QUESTION

Can cut bonds alone explain how oxide charge depends on the silicon face?

I am comparing the charge left at the Si–SiO₂ interface on differently oriented wafers. I take as given that, for the same oxidation, the areal density of oxide charge follows the order (111) > (110) > (100). My first idea was that each face starts with a certain number of bonds cut by the surface plane, and that the charge simply follows this number.

How many bonds per unit area does an ideal plane cut on each face, at the least? Does the order come out right? And how does the number for a (100) wafer compare with a Pb0 density of 10¹² cm⁻²?

ANSWER

The minimum densities, for a cubic lattice constant a, are

(111): 4/(√3 a²) = 2.31/a²
(110): 4/(√2 a²) = 2.83/a²
(100): 4/a²

This is the reverse of your charge order, so bond counting alone fails. Here is the derivation.

1. Premises and conventions

• The crystal is an ideal diamond lattice. No atom moves when the crystal is cut.
• The cut is an infinite flat plane that passes through no atomic centre. Its unit normal is n and its height along n is h.
• N is the number of bonds crossing the plane per unit area. Each bond counts once. Cutting it leaves one dangling orbital on each side, so N is also the density of dangling orbitals on the half-crystal that is kept.
• "Minimum" means the smallest N when h varies at fixed n.

Split the atoms into two sublattices, A and B. The A atoms sit at

(a/2)(p, q, r), with p, q, r integers and p + q + r even.

Without the parity condition these points would have density 8/a³. The condition keeps half of them, so the density of A atoms is 4/a³.

Each A atom is bonded to four B atoms, reached by the vectors

b₁ = (a/4)(1, 1, 1)
b₂ = (a/4)(1, −1, −1)
b₃ = (a/4)(−1, 1, −1)
b₄ = (a/4)(−1, −1, 1)

Every bond has one A end and one B end. Going through all A atoms and their four bonds therefore counts each bond once.

2. Turning the count into a one-dimensional problem

Seen along n, the A atoms lie in equally spaced layers at heights m·d, with m an integer. A lattice translation carries each layer into the next, so all layers have the same areal density σ. A slab of thickness d holds one layer, hence

σ = (4/a³)·d.

Now measure heights in units of d: x = h/d for the plane and βᵢ = bᵢ·n/d for the bonds. A bond of type i that starts in layer m runs from height m to height m + βᵢ. It is cut if x lies between those two heights.

Shifting x by 1 changes nothing, so take 0 < x < 1. The three faces below have |βᵢ| ≤ 1, which leaves three cases:

• βᵢ > 0: the bond starting in layer 0 is cut if x < βᵢ.
• βᵢ < 0: the bond starting in layer 1 is cut if x > 1 − |βᵢ|.
• βᵢ = 0: the bond lies parallel to the plane and is not cut.

Each type that is cut contributes σ. So N = σ × (number of bond types cut at x).

3. The (111) face

With n = (1, 1, 1)/√3, an A atom has height a(p + q + r)/(2√3). The sum p + q + r runs through all even integers, so

d = a/√3 and σ = 4/(√3 a²).

The projections are

b₁·n = 3a/(4√3), so β₁ = 3/4
b₂·n = b₃·n = b₄·n = −a/(4√3), so β₂ = β₃ = β₄ = −1/4

There are two kinds of plane:

• 0 < x < 3/4: only type 1 is cut, and N = σ = 4/(√3 a²).
• 3/4 < x < 1: types 2, 3 and 4 are cut, and N = 3σ = 4√3/a².

The first is the minimum:

N₁₁₁ = 4/(√3 a²).

Here the position of the plane matters. One position leaves one dangling orbital per surface atom, the other leaves three.

4. The (110) face

With n = (1, 1, 0)/√2, an A atom has height a(p + q)/(2√2). The sum p + q can be any integer, because r can be chosen to make the total even. Thus

d = a/(2√2) and σ = √2/a².

The projections are

b₁·n = a/(2√2), so β₁ = 1
b₂·n = b₃·n = 0, so β₂ = β₃ = 0
b₄·n = −a/(2√2), so β₄ = −1

For every x between 0 and 1, types 1 and 4 are cut and the other two are not. Hence

N₁₁₀ = 2σ = 2√2/a² = 4/(√2 a²),

whatever the position of the plane.

5. The (100) face

With n = (1, 0, 0), an A atom has height ap/2, and p can be any integer. Thus

d = a/2 and σ = 2/a².

The projections are

b₁·n = b₂·n = a/4, so β₁ = β₂ = 1/2
b₃·n = b₄·n = −a/4, so β₃ = β₄ = −1/2

For 0 < x < 1/2, types 1 and 2 are cut. For 1/2 < x < 1, types 3 and 4 are cut. Either way two types are cut:

N₁₀₀ = 2σ = 4/a²,

again whatever the position of the plane.

Counting the bond types cut at each height x gives the density N, plotted here in units of 1/a² across one layer spacing d of each face. The (110) and (100) lines are flat, with (100) the higher of the two. The (111) line is the lowest of the three up to x = 3/4, then jumps above both others.

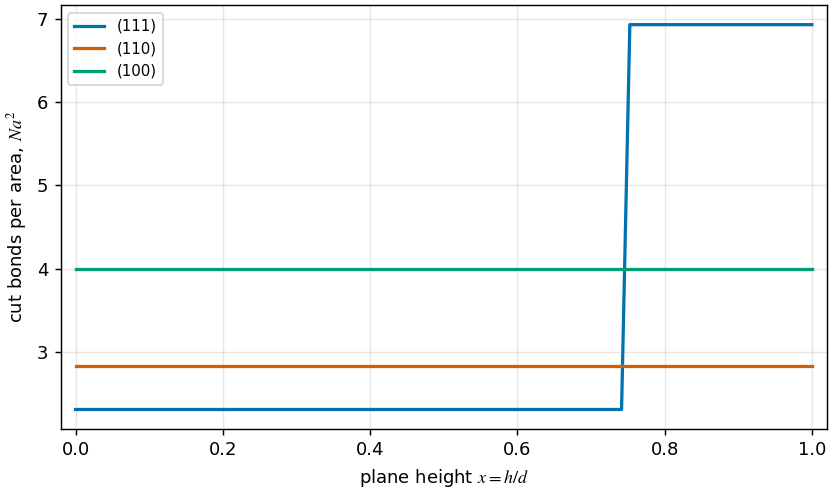

6. A check by averaging over the plane's position

A bond type is cut over a fraction |βᵢ| of the interval 0 < x < 1. The average of N over x must therefore be

⟨N⟩ = σ Σ|βᵢ| = (4/a³) Σ|bᵢ·n|.

For (111), the two kinds of plane found above give

(3/4)·σ + (1/4)·3σ = 3σ/2 = 2√3/a².

The bond vectors give directly

(4/a³)·[3a/(4√3) + 3·a/(4√3)] = 2√3/a².

The two agree. For (110) the sum of |bᵢ·n| is a/√2, and for (100) it is a. The formula then returns 2√2/a² and 4/a², the constant values found in sections 4 and 5.

7. Why pure bond counting fails

Since √3 > √2 > 1, the minimum densities obey

N₁₁₁ < N₁₁₀ < N₁₀₀.

Let Q be the areal number density of oxide charges. Pure bond counting says Q = G(N), with one and the same increasing function G for all faces. Proportionality, Q = constant × N with a positive constant, is a special case. An increasing G preserves order, so it predicts

Q₁₀₀ > Q₁₁₀ > Q₁₁₁.

The given order is Q₁₁₁ > Q₁₁₀ > Q₁₀₀. Every pairwise comparison is reversed.

Could a different choice of plane save the idea? On (111) you could take the plane that cuts three bonds per surface atom. Its density 4√3/a² exceeds 4/a², so (111) would move to the top. But N₁₁₀ and N₁₀₀ do not depend on the plane's position, and N₁₁₀ < N₁₀₀ still contradicts Q₁₁₀ > Q₁₀₀.

Could you count surface atoms with at least one cut bond, instead of the bonds themselves? On the half-crystal that is kept:

• (111): σ = 4/(√3 a²) atoms, with one or three cut bonds each.
• (110): 2σ = 4/(√2 a²) atoms, with one cut bond each. One half are A atoms and the other half B atoms at the same height.
• (100): σ = 2/a² atoms, with two cut bonds each.

The order is now (110) > (111) > (100). That puts (100) last, as required, but exchanges the first two faces. This count fails as well.

8. What has to be added

Give each face its own yield y, defined as the number of oxide charges per bond cut by the minimum plane:

Q = y·N.

The given charge order then sets lower bounds on the yield ratios:

Q₁₁₁ > Q₁₁₀ requires y₁₁₁/y₁₁₀ > N₁₁₀/N₁₁₁ = √(3/2) = 1.22
Q₁₁₀ > Q₁₀₀ requires y₁₁₀/y₁₀₀ > N₁₀₀/N₁₁₀ = √2 = 1.41

Multiplying the two gives

y₁₁₁/y₁₀₀ > √3 = 1.73.

So the yield must depend on the face, and strongly enough to outweigh the opposite trend in N. The geometry of the cut supplies N but not y. Whatever explains the charge order has to enter through y.

9. Your (100) wafer in numbers

Pb0 centres and oxide charges are different quantities, so this comparison tests the size of the bond count, not the charge order. Count one dangling orbital per Pb0 centre, and let D be the areal density of centres.

I model the wafer as an ideal diamond lattice with an assumed lattice constant a = 0.54 nm. Its (100) plane cuts

N₁₀₀ = 4/a² = 1.37 × 10¹⁵ bonds per cm².

With your D = 10¹² cm⁻², the fraction of cut bonds present as Pb0 centres is

D/N₁₀₀ = D·a²/4 = 7.29 × 10⁻⁴.

That is one centre for every 1370 cut bonds. In this model, the assumption that each cut bond leaves one Pb0 centre would overestimate the density by that same factor.